Dichlorosilane depletion over a nitride load

QUESTION

Dilute dichlorosilane in excess ammonia deposits silicon nitride in an isothermal, isobaric hot-wall tube with plug flow along z. Surface deposition is the sole sink for dichlorosilane. Its flux to a surface is kc: first order in dichlorosilane, zero order in ammonia, with k independent of pressure.

Coaxial wafers of negligible thickness stand at pitch s over a length L, and both faces are coated. The concentration at each wafer edge equals that of the passing stream, and it is uniform across the gap between neighbouring wafers.

Given: temperature T = 1050 K, pressure p = 100 Pa, total molar flow N = 0.001 mol/s, wafer radius r = 150 mm, tube radius b = 190 mm, s = 5 mm, L = 0.5 m.
Assumed for the model: k = 5 mm/s and diffusivity D = 0.1 m²/s at the given pressure, with D ∝ 1/p.

Predict the response of X = c(L)/c(0) and of the outlet concentration c(L) to each change, made separately:
1. The inlet dichlorosilane fraction is doubled; the mixture stays dilute and N is unchanged.
2. N is doubled at fixed composition.
3. p is doubled at fixed N and composition.
4. Every second wafer is removed, so s doubles.

SOLUTION

Basis

With Q = N·R·T/p (R is the gas constant), the balance

Q dc/dz = −k(a_t + E a_w)c

gives X = exp(−Λ), where Λ = k(a_t + E a_w)L/Q. Per unit length, the tube area is a_t = 2πb and the wafer area is a_w = 2πr²/s.

In a gap, with radial coordinate ρ, diffusion balances deposition on two faces:

D s (1/ρ) d(ρ dc/dρ)/dρ = 2kc.

Averaging c over the wafer and dividing by its edge value gives

E = 2I₁(φ)/[φI₀(φ)], φ² = 2kr²/(Ds),

where I₀ and I₁ are modified Bessel functions. Hence

kE a_w = 2πD g(φ), g = φI₁/I₀ = φ²E/2.

Since I₁ < I₀, the slope g′ = φ[1 − (I₁/I₀)²] is positive. A larger φ also means a stronger sink, which lowers c throughout the gap at fixed edge value, so E falls. Doubling φ² therefore multiplies g by a factor between 1 and 2.

Prediction by reasoning

1. Λ does not contain c(0). X is unchanged and c(L) doubles.

2. Q doubles and Λ halves. X rises to √X, and c(L) rises by the same factor as X.

3. Q and D both halve, so D/Q is fixed while φ² doubles. The tube part of Λ doubles; the wafer part grows by a factor between 1 and 2. X falls, but stays above X². Because c(0) doubles, c(L) falls if Λ grows by more than ln 2; this needs the calculation.

4. φ² halves at fixed D/Q. The wafer part of Λ falls, but by less than half, and the tube part stays. X and c(L) rise, by less than in change 2.

Calculation

Initially φ² = 0.450, E = 0.948 and Λ = 0.801.

Case | Λ | X | c(L) relative to initial value
Initial | 0.801 | 0.449 | 1
Change 1 | 0.801 | 0.449 | 2
Change 2 | 0.401 | 0.670 | 1.49
Change 3 | 1.53 | 0.217 | 0.966
Change 4 | 0.428 | 0.652 | 1.45

In change 3, Λ grows by 0.728, which exceeds ln 2 = 0.693. The outlet concentration therefore falls although the inlet concentration has doubled.

How does the outlet concentration vary with pressure between the initial state and change 3, and beyond? The plot shows c(L) relative to its initial value, with D ∝ 1/p and with composition, N = 0.001 mol/s, T = 1050 K, k = 5 mm/s and s = 5 mm held fixed. It passes through a maximum between 100 and 200 Pa, and at the higher of these pressures it has dropped just below its initial value.

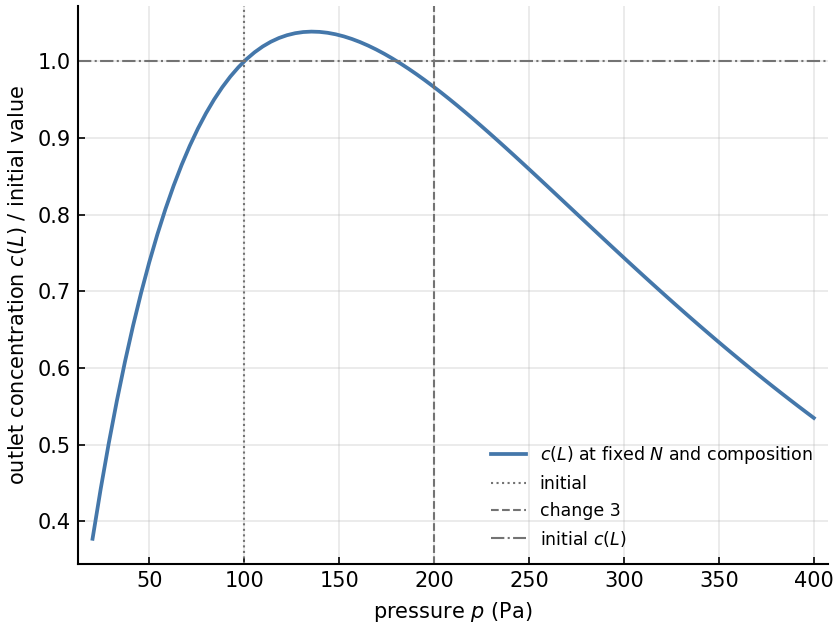

